Dear colleague,

The hot end of your platinum window can be set by oxygen that leaves the surface while you purge. The six problems below build this limit from the pairing of two adsorbed atoms up to a temperature for a given purge time.

The model rests on these premises:

– The O₂ pulse leaves adsorbed oxygen atoms at a coverage θ₀, the fraction of adsorption sites that are filled. θ₀ is the same at every temperature considered.
– During the following purge of length t_p, oxygen leaves by pairing to O₂ and by no other route. No O₂ returns to the surface.
– The platinum precursor pulse then consumes all the oxygen that remains, and so fast that none desorbs during that pulse.
– Platinum is deposited by this oxygen alone, with a fixed number m of oxygen atoms spent per platinum atom.

Throughout, t_p means the purge between the O₂ pulse and the precursor pulse. The other purge, after the precursor, begins with no oxygen on the surface and does not enter.

PROBLEM 1. The rate law and its factor of two

Oxygen atoms sit on a triangular lattice of sites, each with 6 nearest neighbours. The atoms do not interact, and fast hopping keeps them randomly placed. Each pair of atoms on neighbouring sites desorbs as O₂ with probability w per unit time. Find dθ/dt.

Solution. Take one site. It is filled with probability θ, and because the placement is random, 6θ of its neighbours are filled on average. The product 6θ² counts every pair twice, once from each end. The number of filled neighbour pairs per site is therefore

  6θ²/2 = 3θ².

The number of O₂ molecules that leave per site and unit time is 3wθ². I define the desorption constant k_d by writing this molecular rate as k_d θ², so that k_d = 3w. Each molecule takes two atoms with it, and hence

  dθ/dt = −2 k_d θ².

The convention matters when you compare rate constants. If someone writes dθ/dt = −kθ² instead, their k equals 2k_d. Since θ is a pure number, both constants have the unit s⁻¹.

PROBLEM 2. The coverage that survives the purge

Start from θ₀ at the beginning of the purge, at constant temperature. Find the coverage after t_p, the time for each successive halving, the amount of O₂ released, and the limit of a long purge.

Solution. Separate the variables:

  −dθ/θ² = 2 k_d dt.

Integration from θ₀ to θ on the left and from 0 to t_p on the right gives

  1/θ − 1/θ₀ = 2 k_d t_p,

and therefore

  θ = θ₀/(1 + 2 k_d θ₀ t_p).

The coverage has halved when 1/θ = 2/θ₀, that is, when

  2 k_d θ₀ t_p = 1.

The first halving thus takes 1/(2k_d θ₀). The second one starts from θ₀/2, so the same formula gives it 1/(k_d θ₀), twice as long. Each further halving doubles the time again, because partners become scarcer as the layer thins.

The O₂ released per site is half the number of atoms lost:

  (θ₀ − θ)/2 = k_d θ₀² t_p/(1 + 2 k_d θ₀ t_p).

The integral of k_d θ² over the purge gives the same expression, which confirms the bookkeeping of atoms and molecules.

For 2 k_d θ₀ t_p ≫ 1 the 1 in the denominator drops out and θ → 1/(2 k_d t_p). The remaining coverage then no longer depends on θ₀. In that limit a richer O₂ pulse does not bring the growth back, while a shorter purge does.

PROBLEM 3. From coverage to growth per cycle

(a) Express the growth per cycle g through the purge time. (b) At one fixed temperature, two invented readings are g₁ = 0.045 nm at t₁ = 2 s and g₂ = 0.036 nm at t₂ = 5 s. Find the growth g₀ for zero purge and the time constant of the loss. (c) Predict the growth at t₃ = 20 s, and compare it with the prediction of a first-order loss fitted to the same two readings.

Solution. (a) The precursor pulse deposits θ/m platinum atoms per site. With m fixed and the film density fixed, g is proportional to θ, so

  g = g₀/(1 + t_p/τ),  τ = 1/(2 k_d θ₀).

Growth is halved when t_p = τ. The reciprocal is a straight line in the purge time:

  1/g = (1/g₀)(1 + t_p/τ).

The intercept is 1/g₀, and the intercept divided by the slope is τ.

(b) Both readings share one g₀, so g₁(1 + t₁/τ) = g₂(1 + t₂/τ). Collect the terms in 1/τ:

  τ = (g₂t₂ − g₁t₁)/(g₁ − g₂) = 10 s.

Then g₀ = g₁(1 + t₁/τ) = 0.0540 nm. These readings fix the product k_d θ₀ = 1/(2τ) = 0.0500 s⁻¹. They do not give k_d and θ₀ separately.

(c) Pair desorption predicts

  g₃ = g₀/(1 + t₃/τ) = 0.0180 nm.

A first-order loss, dθ/dt = −κθ, would give g ∝ exp(−κt_p). Through the same two readings it predicts

  g₃ = g₁ (g₂/g₁)^[(t₃ − t₁)/(t₂ − t₁)] = 0.0118 nm.

The two laws agree at t₁ and t₂ by construction and differ at t₃ by 0.0062 nm.

PROBLEM 4. The temperature at which growth is halved

Let the desorption constant follow the Arrhenius law k_d = ν exp(−E/k_BT), with E and ν independent of temperature and coverage. E is the activation energy per desorbing O₂ molecule. (a) Find the temperature T½ at which growth falls to half of g₀. (b) Find the temperature T_f at which a fraction f = g/g₀ is retained. (c) Show how purge series at two temperatures give E and T½ without separate knowledge of ν and θ₀.

Solution. (a) Put the Arrhenius law into the halving condition:

  2 ν θ₀ t_p exp(−E/k_BT½) = 1.

Take the logarithm and solve for the temperature:

  T½ = E/[k_B ln(2 ν θ₀ t_p)].

This is a positive temperature if 2νθ₀t_p > 1. The logarithm holds the process conditions, and E sets the scale.

(b) From f = 1/(1 + 2k_d θ₀ t_p) it follows that 2k_d θ₀ t_p = (1 − f)/f. The same steps give

  T_f = E/{k_B [ln(2 ν θ₀ t_p) + ln(f/(1 − f))]}.

For f = 1/2 the second logarithm vanishes and T_f = T½. For f > 1/2 it is positive, so a stricter demand on the growth gives a lower temperature limit.

(c) The time constant of Problem 3 becomes τ(T) = exp(E/k_BT)/(2νθ₀). In the ratio of two such values, measured at T₁ and T₂, the factor 2νθ₀ cancels:

  E = k_B ln(τ₁/τ₂)/(1/T₁ − 1/T₂).

Growth is halved where τ(T½) = t_p. Dividing this by τ₁ and taking the logarithm gives

  1/T½ = 1/T₁ + (k_B/E) ln(t_p/τ₁).

So two purge series at different temperatures are enough to locate the limit for any purge time within the premises.

PROBLEM 5. The shape of the hot edge

(a) Write the retained fraction f as a function of T with T½ and E as parameters. (b) Find how f responds to a small change in temperature. (c) Find how T½ responds to the purge time and to E.

Solution. (a) The definition of T½ gives 2νθ₀t_p = exp(E/k_BT½). Hence 2k_dθ₀t_p = exp[(E/k_B)(1/T½ − 1/T)] and

  f(T) = 1/{1 + exp[(E/k_B)(1/T½ − 1/T)]}.

This has the form of a Fermi function in the variable 1/T. Well below T½ the exponential is small and f is close to 1. Above T½ the exponential exceeds 1 and less than half of the growth is left.

(b) Call the exponential x, so that f = 1/(1 + x) and 1 − f = x/(1 + x). Since dx/dT = xE/(k_BT²),

  df/dT = −f(1 − f) E/(k_BT²).

At T½ this becomes −E/(4k_BT½²). Division by f gives the relative change:

  d ln f/dT = −(1 − f) E/(k_BT²).

The factor 1 − f is the fraction of growth already lost. A film grown where little is lost therefore also responds weakly to temperature differences across the wafer.

(c) For two purge times t and t′ at the same ν, θ₀ and E, subtract the two expressions for 1/T½:

  1/T½(t′) − 1/T½(t) = (k_B/E) ln(t′/t).

A longer purge raises 1/T½ and so lowers the limit. For a small change this reads

  dT½/d ln t_p = −k_BT½²/E.

Because ν, θ₀ and t_p enter as a product, the same relative change in any one of them has the same effect on T½. At a fixed product, T½ is proportional to E, so that ∂T½/∂E = T½/E.

PROBLEM 6. Platinum ALD at the hot end of its window

Your process purges for t_p = 5 s after the O₂ pulse. For a model platinum surface I assume E = 1.6 eV, ν = 10¹³ s⁻¹ and θ₀ = 0.25. All temperatures below are results of this model. Celsius values are the kelvin values less 273.15.

(a) Find T½, and T_f for a retained fraction f = 0.9.
(b) Repeat this for purges of 1 s and 20 s.
(c) You want to run at 573 K. How much growth is retained, and how long may the purge be if f = 0.9 is required?
(d) A spot on the wafer is 5 K hotter than the rest. How much thinner is the film there?
(e) How far does T½ move if E is raised by 0.1 eV, or if ν is 10 times as large?

Solution. (a) The logarithm is ln(2νθ₀t_p) = 30.8. Problem 4 then gives

  T½ = 602 K, or 329 °C,
  T_f = 562 K, or 289 °C.

At T½ the desorption constant is k_d = 1/(2θ₀t_p) = 0.400 s⁻¹. If the upper end of the window is defined by the retained fraction 0.9, the limit is T_f, which lies 40.0 K below the half-growth temperature.

(b) With the other purge times in the same formulas:

  t_p = 1 s:  T½ = 362 °C,  T_f = 317 °C
  t_p = 5 s:  T½ = 329 °C,  T_f = 289 °C
  t_p = 20 s:  T½ = 303 °C,  T_f = 266 °C

From the shortest to the longest purge in this list, T½ falls by 59.0 K. The upper temperature limit is thus a property of the recipe as well as of the surface, and it has to be quoted together with the purge time.

The hot edge shifts to lower temperature as the purge gets longer. The curves show the retained fraction f against temperature for the three purge times, with E = 1.6 eV, ν = 10¹³ s⁻¹ and θ₀ = 0.25 held fixed. Each curve crosses the upper horizontal line, f = 0.9, at its T_f and the lower one, f = 1/2, at its T½.

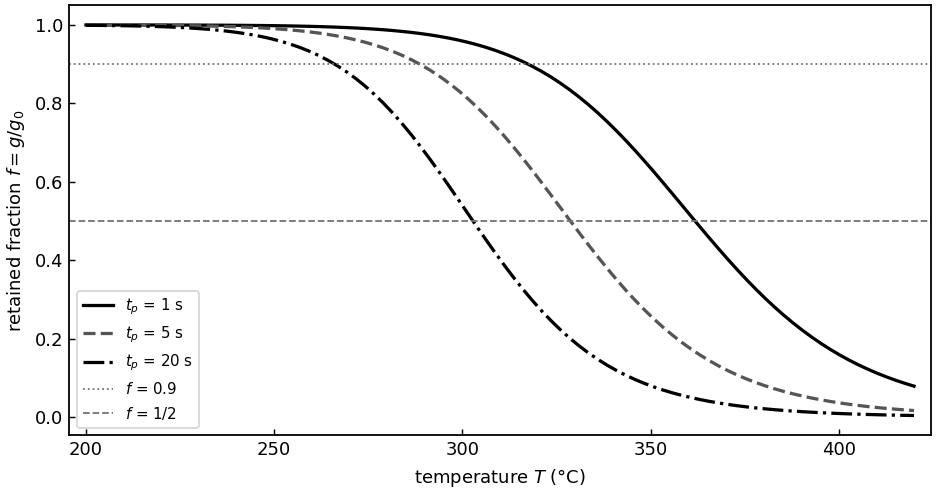

(c) At 573 K the desorption constant is k_d = 0.0846 s⁻¹, and the time constant is τ = 1/(2k_dθ₀) = 23.6 s. With the purge of 5 s the retained fraction is

  f = 1/(1 + t_p/τ) = 0.825.

This misses the demand f = 0.9. Solving f = 1/(1 + t_p/τ) for the purge time gives the longest purge allowed:

  t_p = τ(1 − f)/f = 2.63 s.

You can therefore keep the temperature if the purge is cut to this length, provided that this still clears the O₂ from the gas.

(d) Insert the raised temperature into f(T) of Problem 5. If the rest of the wafer is at T_f, the film on the hot spot is thinner by 3.3 %. If the rest is at T½, it is thinner by 13 %. The same temperature error costs more uniformity at T½, in line with the factor 1 − f.

(e) Since T½ is proportional to E, the higher energy raises T½ by T½ ΔE/E = 37.6 K. The larger ν adds ln 10 to the logarithm and lowers T½ by 41.8 K. For a given purge time, T½ is set by E and the product νθ₀.

For your reactor, the two purge series of Problem 4(c) take the place of assumed values for E and νθ₀. Run one purge series at 573 K and one at 600 K, plot 1/g against t_p, and read τ from each line as intercept over slope. In the model the two values are 23.6 s and 5.50 s. Inserted into the two formulas of Problem 4(c), they return E = 1.60 eV and, for the purge of 5 s, T½ = 602 K. Your own two values of τ, put in the same place, give the limit for your surface, and straight lines in the two plots test the pair-desorption law on which it rests.